The dimerisation peak of a radical in sweep voltammetry: a wrong attempt and its repair

SETTING AND CONVENTIONS

The system is a model of the pinacol coupling of acetophenone in a buffered medium. The ketone A takes up one electron and one proton to give the neutral ketyl radical B, and two B couple to the pinacol:

A + e⁻ + H⁺ ⇌ B
2B → pinacol, dB/dt = −2 kd B²

Premises: the first step stays at equilibrium and the buffer fixes the pH at the electrode, so the Nernst law holds with a constant apparent standard potential E0′ at that pH. Transport is planar, semi-infinite diffusion with the same D for A and B. Ohmic drop is absent, and coupling is the sole loss of B.

Cathodic current i is positive, S is the electrode area, C the bulk concentration of A, and v > 0 the rate at which E falls. The sweep starts far positive of E0′. A0 and B0 are concentrations at the electrode, and J = i/(FS) is the flux of A consumed there. Define

ξ = −F(E − E0′)/RT
ψ = J / [C (DFv/RT)^(1/2)]
Iψ(ξ) = π^(−1/2) ∫ ψ(η) (ξ − η)^(−1/2) dη, with η from −∞ to ξ.

Diffusion of A gives A0/C = 1 − Iψ, and the Nernst law gives A0/B0 = e^(−ξ).

Conditions: T = 298.15 K, C = 1 mol/m³, v = 0.1 V/s. Assumed model parameters: kd = 10⁵ m³/(mol s) and D = 10⁻⁹ m²/s.

WRONG ATTEMPT (the answer below is false)

Coupling is fast, so B lives in a thin steady layer next to the electrode. Give this layer a thickness set by the bulk concentration:

(W1) D B″ = 2 kd C B
(W2) B = B0 e^(−x/μ), with μ = (D/2kdC)^(1/2)
(W3) J = D B0/μ = (2 kd C D)^(1/2) B0

With λ = 2kdC RT/(Fv) and y = ξ + ½ ln λ, the Nernst law becomes

1 − Iψ = ψ e^(−y).

Since I turns e^(ny) into e^(ny)/√n, the solution is ψ = Σ (−1)^(n−1) e^(ny)/√((n−1)!), summed from n = 1. Its maximum is ψ = 0.496 at y = 0.780. Hence the false result:

ip = 0.496 FSC (FvD/RT)^(1/2)
Ep = E0′ − 0.780 RT/F + (RT/2F) ln(2kdC RT/Fv)

It puts the peak at Ep − E0′ = 119.3 mV, with a shift of 29.6 mV per decade of v or C.

Pause and predict: in a steady layer, every radical that enters must couple. Does the profile (W2) pass this test?

THE SYMPTOM

Insert (W2) into the actual rate law and add up the consumption over the layer:

∫ 2kd B² dx = kd B0² μ, with x from 0 to ∞.

The supply is J = D B0/μ = 2kdC B0 μ. Therefore

consumption / supply = B0/(2C).

A steady layer needs the ratio 1. At the peak of the wrong attempt the ratio is 0.00109. Nearly all the radicals supplied to the layer are unaccounted for.

THE FAULTY LINE

The fault is (W1). It replaces one factor B in the second-order rate by the constant C. That gives the radical a fixed lifetime and the layer a fixed thickness, although a radical's partners are other radicals, whose concentration changes along the wave.

Pause and predict: if B0 falls, does the true layer become thicker or thinner?

THE MENDED DERIVATION

Step 1. Keep the square:

D B″ = 2 kd B².

Multiply by 2B′ and integrate from the outer edge of the layer, where B and B′ vanish:

D (B′)² = (4kd/3) B³.

At the electrode the flux is J = −D B′, so

J = (4 kd D/3)^(1/2) B0^(3/2).

The equivalent thickness is δ = D B0/J = (3D/4kdB0)^(1/2). It grows as B0 falls, which answers the question. The full profile is B = B0/(1 + x/2δ)², and its integrated consumption equals J.

Pause and predict: the flux now contains B0 to the power 3/2. Which fraction will stand before the logarithm in Ep?

Step 2. Put the flux in scaled form. With Λ = 4kdC RT/(3Fv),

ψ = Λ^(1/2) (B0/C)^(3/2), so B0/C = ψ^(2/3) Λ^(−1/3).

Step 3. Insert this into the Nernst law and define y = ξ + ⅓ ln Λ:

1 − Iψ = ψ^(2/3) e^(−y).

No parameter is left, so the peak has a fixed height ψ and a fixed position y. The power 3/2 has become the fraction 1/3.

Step 4. Find the two peak numbers. Let w = e^(3y/2). Then ψ = w(1 − Iψ)^(3/2), and I turns w^m into w^m/√(3m/2). The series ψ = Σ p_n w^(n+1), summed from n = 0, has p_0 = 1 and

g_k = −p_(k−1)/√(3k/2)
p_n = (1/n) Σ (5k/2 − n) g_k p_(n−k), with k from 1 to n.

Continue the series by w times a ratio of polynomials in w, of degree 5 over degree 6, that matches the first twelve coefficients. Its maximum is ψ = 0.527 at y = 0.900. As a check, at this point the left side of the integral equation is 0.265 and the right side is 0.265.

Step 5. Return to ordinary variables, using Ep = E0′ − (RT/F)ξ and ξ = y − ⅓ ln Λ:

ip = 0.527 FSC (FvD/RT)^(1/2)
Ep = E0′ − 0.900 RT/F + (RT/3F) ln(4kdC RT/3Fv)

The thin-layer premise can be checked in the model. At the peak B0/C = 0.0201, and δ = 0.611 µm against a diffusion length (DRT/Fv)^(1/2) = 16.0 µm. The layer is less than a tenth of the diffusion length.

THE DIAGNOSTIC SLOPES

At 298.15 K, Ep moves by RT ln 10/(3F) = 19.7 mV per decade: negative when v rises, positive when C rises.

Pause and predict: what changes if B couples with the substrate A instead of with another B?

Let the rate constant for this loss of B be ks. In a layer so thin that A stays at A0, D B″ = ks A0 B, which gives

J = (ks D A0)^(1/2) B0.

This J is the flux of B into the layer. With B0 = A0 e^ξ it becomes J = (ks D)^(1/2) A0^(3/2) e^ξ. Let the current and the total uptake of A stand in fixed ratios to J. Then ks, C and v enter the scaled problem through ξ + ½ ln(ksC RT/Fv), and the peak moves by RT ln 10/(2F) = 29.6 mV per decade of v or C, with the same signs as before.

The wrong attempt therefore gives radical-radical coupling the slope of radical-substrate coupling. A reader who trusted it could take a slope of 29.6 mV per decade from radical-substrate coupling as a sign of radical-radical coupling.

The plot below shows Ep − E0′ from the wrong and the mended formula against the sweep rate v, with T = 298.15 K, C = 1 mol/m³ and kd = 10⁵ m³/(mol s) held fixed. Both peaks move to more negative potentials as v rises, but the wrong line falls more steeply, by 29.6 mV per decade against 19.7 mV. The wrong peak lies too far positive over the whole range shown, and the gap narrows towards fast sweeps.

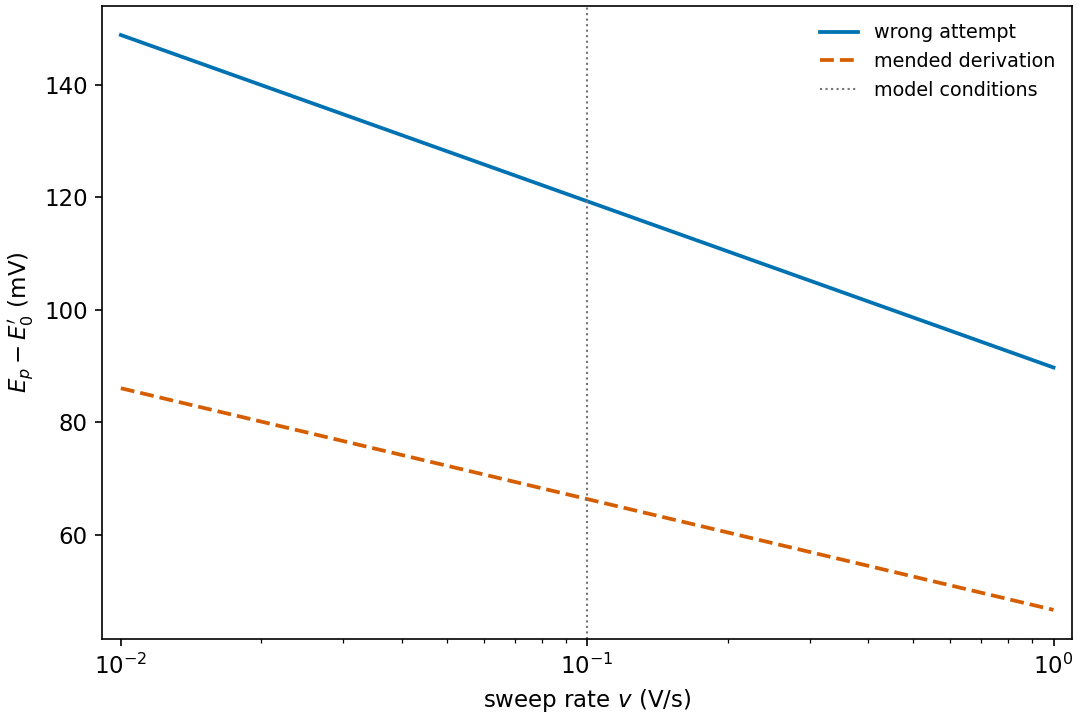

THE SIZE OF THE ERROR

For the model conditions stated at the start:

Quantity | wrong | mended
Ep − E0′ (mV) | 119.3 | 66.3
shift per decade (mV) | 29.6 | 19.7
ip/S (A/m²) | 2.98 | 3.17

The wrong peak lies 53.0 mV too far positive, and its current is 5.9 % too low.

The error grows when a rate constant is extracted. In the wrong formula, ln kd changes by 2F ΔE/RT for a potential change ΔE. Fitting that formula to the mended peak potential, with E0′ known, returns a kd too small by a factor of 62.